\section{Rigid layers in the magnetisation curve of a coupled trilayer}

\subsection{Where the assumption enters}

Two equal ferromagnetic layers, each of thickness $t$ and magnetisation $M$, are separated by a nonmagnetic spacer. The layers are magnetically isotropic in their plane and laterally infinite, and a uniform field $H\ge 0$ lies in that plane. The magnetisations stay in the plane and enclose the angle $\theta$. The coupling energy per area is $J_1\cos\theta+J_2\cos^2\theta$ with $J_1,J_2\ge 0$, so that positive $J_1$ favours antiparallel layers and positive $J_2$ favours perpendicular ones.

If each layer is rigid, one angle describes it. The Zeeman energy at given $\theta$ is lowest when the field bisects $\theta$, and the reduced magnetisation is then $m=\cos(\theta/2)$. With $b=\mu_0MtH$ and the double-angle formula for $\cos\theta$ the energy per area is
\begin{equation}
E=J_1\left[1-2(1-m^2)\right]+J_2\left[1-2(1-m^2)\right]^2-2bm .
\end{equation}
Setting $dE/dm=0$ gives the scissored state,
\begin{equation}
b=b_0(m)\equiv 2\left(J_1-2J_2+4J_2m^2\right)m,
\label{eq:rigid}
\end{equation}
which reaches $m=1$ at $b=S\equiv 2(J_1+2J_2)$.

Rigidity enters when the same angle is used in both energy terms. The field acts on the whole thickness, whereas the coupling acts at the face next to the spacer. A finite exchange stiffness $A$ lets the magnetisation twist between that face and the outer one.

\subsection{The first correction}

Let $z$ run from the spacer face, $z=0$, to the outer face, $z=t$. The magnetisation makes the angle $\varphi(z)$ with the field in one layer and $-\varphi(z)$ at the mirror position in the other. Within this class of states
\begin{equation}
E=2\int_0^t\left[A\varphi'^2-\frac{b}{t}\cos\varphi\right]dz+W(\varphi(0)),
\qquad
W(\varphi)=J_1\cos2\varphi+J_2\cos^22\varphi .
\label{eq:functional}
\end{equation}
Write $\varphi=\bar\varphi+\psi(z)$, where $\psi$ has zero mean over the thickness. For large $A$, at fixed $b$, $t$, $J_1$ and $J_2$, the twist $\psi$ is of order $1/A$. The linear Zeeman term vanishes because the mean of $\psi$ is zero, and the quadratic Zeeman and coupling terms are of order $1/A^2$. To order $1/A$ the twist therefore adds
\begin{equation}
\delta E=2\int_0^t A\psi'^2\,dz+W'(\bar\varphi)\,\psi(0).
\end{equation}
Minimisation at fixed mean makes $\psi''$ constant, with
\begin{equation}
\psi'(t)=0,\qquad A\psi'(0)=\frac14W'(\bar\varphi).
\end{equation}
Hence
\begin{equation}
\psi(z)=-\frac{W'(\bar\varphi)\,t}{8A}\left[\left(1-\frac{z}{t}\right)^2-\frac13\right],
\qquad
\delta E=-\frac{t\,W'(\bar\varphi)^2}{24A}.
\label{eq:profile}
\end{equation}

The reduced magnetisation is the thickness average of $\cos\varphi$. It differs from $\cos\bar\varphi$ at order $1/A^2$, so $m=\cos\bar\varphi$ may be used here. Since $W'(\bar\varphi)=-2b_0(m)\sin\bar\varphi$, the energy becomes
\begin{equation}
E=J_1\left[1-2(1-m^2)\right]+J_2\left[1-2(1-m^2)\right]^2-\frac{t}{6A}(1-m^2)\,b_0(m)^2-2bm .
\end{equation}
Its stationary point gives the corrected curve,
\begin{equation}
b=b_0(m)\left\{1+\frac{t}{3A}\left[16J_2m^4+2(J_1-8J_2)m^2-(J_1-2J_2)\right]\right\}+O(A^{-2}).
\label{eq:corrected}
\end{equation}

For $J_2<J_1/2$ the square bracket is negative at $m=0$ and equals $S/2>0$ at $m=1$. As a quadratic in $m^2$ with these end values, it has one zero between them. The twist thus lowers the field needed for a small $m$ and raises the field needed for an $m$ close to 1.

The case $J_2=0$ shows what the correction does to a fit. Equation~(\ref{eq:corrected}) becomes
\begin{equation}
b=2\left(J_1-2J_2^{\mathrm{app}}+4J_2^{\mathrm{app}}m^2\right)m,
\qquad
J_2^{\mathrm{app}}=\frac{J_1^2t}{6A},
\label{eq:apparent}
\end{equation}
which has the form of Eq.~(\ref{eq:rigid}). To this order, a purely bilinear pair with a twist has the magnetisation curve of a rigid pair with biquadratic coupling $J_2^{\mathrm{app}}$.

\subsection{Saturation at any stiffness}

The saturation field follows from Eq.~(\ref{eq:functional}) without an expansion. Define $v$ by the first of the relations
\begin{equation}
v=2\sin\frac{\varphi}{2},\qquad v'^2\le\varphi'^2,\qquad 1-\cos\varphi=\frac{v^2}{2},
\end{equation}
from which the other two follow. The coupling energy satisfies
\begin{equation}
W(\varphi)-W(0)=-2J_1\sin^2\varphi-4J_2\sin^2\varphi\cos^2\varphi\ge -S\,v^2 .
\end{equation}
The energy above that of the saturated state is therefore bounded by
\begin{equation}
E-E_{\mathrm{sat}}\ge 2\int_0^t\left[Av'^2+\frac{b}{2t}v^2\right]dz-S\,v(0)^2 .
\end{equation}
At fixed $v(0)$ the integral term is smallest for $v\propto\cosh[\kappa(t-z)]$, where
\begin{equation}
2\int_0^t\left[Av'^2+\frac{b}{2t}v^2\right]dz=2\kappa A\tanh(\kappa t)\,v(0)^2,
\qquad
\kappa^2=\frac{b}{2At}.
\end{equation}
The saturated state has the lowest energy if
\begin{equation}
2\kappa A\tanh(\kappa t)\ge S.
\end{equation}
If this inequality is violated, a small $\varphi$ of the same profile lowers the energy, because the bound becomes an equality to second order in $\varphi$. With $u=\kappa t$ the saturation field obeys
\begin{equation}
u\tanh u=\sigma\equiv\frac{St}{2A},
\qquad
b_{\mathrm{sat}}=\frac{2A}{t}u^2=S\left[1+\frac{\sigma}{3}+O(\sigma^2)\right].
\label{eq:sat}
\end{equation}
The linear term agrees with Eq.~(\ref{eq:corrected}) at $m=1$.

\subsection{Size for a model Co/Ir/Co trilayer}

Consider a model of Co/Ir/Co with 0.5 nm of Ir. The spacer thickness enters through $J_1$ and $J_2$, for which the values 2 mJ/m$^2$ and 0.2 mJ/m$^2$ are assumed. Also assumed are $t=$ 2 nm for each Co layer, $M=$ 1.4 × 10⁶ A/m and $A=$ 15 pJ/m. The numbers below are results of this model.

The expansion parameter is $\sigma=$ 0.320. At $\theta=90^\circ$, Eq.~(\ref{eq:profile}) gives the twist
\begin{equation}
\psi(0)-\psi(t)=\frac{J_1t}{4A}
\end{equation}
between the two faces of a layer, which is 3.8 degrees. Table~\ref{tab:twist} compares the fields from Eqs.~(\ref{eq:rigid}) and (\ref{eq:corrected}).

\begin{table}[h]
\centering
\caption{Field $\mu_0H$ needed for a reduced magnetisation $m$ in the model trilayer.}
\label{tab:twist}
\begin{tabular}{cccc}
\hline
$m$ & rigid (T) & first order in $1/A$ (T) & change (\%)\\
\hline
0.25 & 0.295 & 0.275 & -6.8\\
0.5 & 0.643 & 0.609 & -5.3\\
0.75 & 1.10 & 1.09 & -0.6\\
1 & 1.71 & 1.90 & 10.7\\
\hline
\end{tabular}
\end{table}

The correction changes sign at $m=$ 0.770. At saturation the full condition, Eq.~(\ref{eq:sat}), gives 1.91 T, which is 11.6\,\% above the rigid value. The first-order term supplies 10.7 of these percentage points.

The expansion of the saturation field in Eq.~(\ref{eq:sat}) is compared with the full condition in the figure, which shows $b_{\mathrm{sat}}/S$ against $\sigma$, the only parameter on which this ratio depends. The first-order line stays close to the full curve at the $\sigma$ of the model trilayer but falls increasingly below it for thicker or softer layers. At $\sigma=2$ it gives 1.67, whereas the full condition gives 2.13.

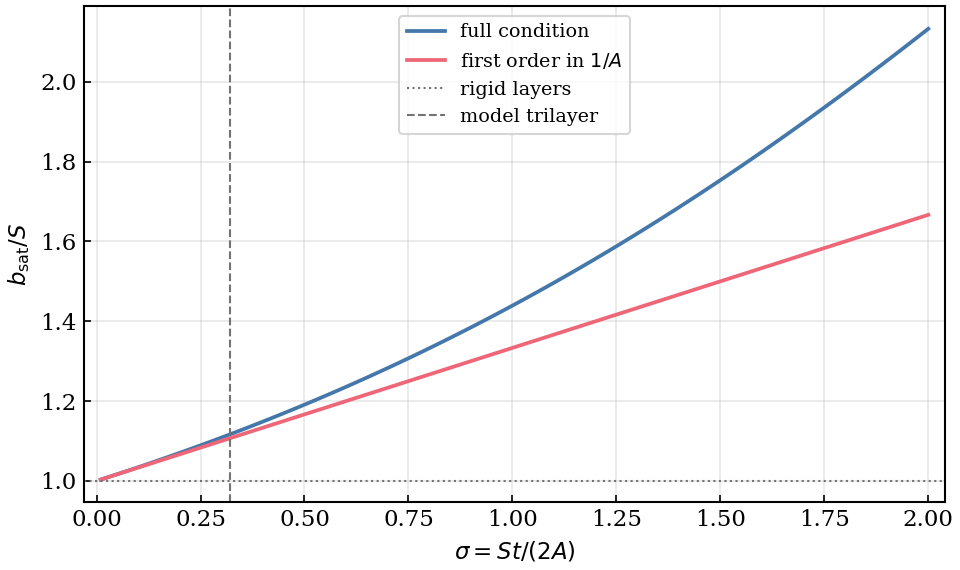

With the same $J_1$, $t$ and $A$ but $J_2=0$, Eq.~(\ref{eq:apparent}) gives an apparent biquadratic coupling of 0.0889 mJ/m$^2$. This is 44\,\% of the $J_2$ assumed above, although the pair has no biquadratic coupling at all. In this model, a value of $J_2$ read from the curve with the rigid formula therefore contains a contribution from the twist that has to be separated from the coupling through the spacer. Equation~(\ref{eq:apparent}) identifies it by its proportionality to $t$ when $J_1$ and $A$ are held fixed.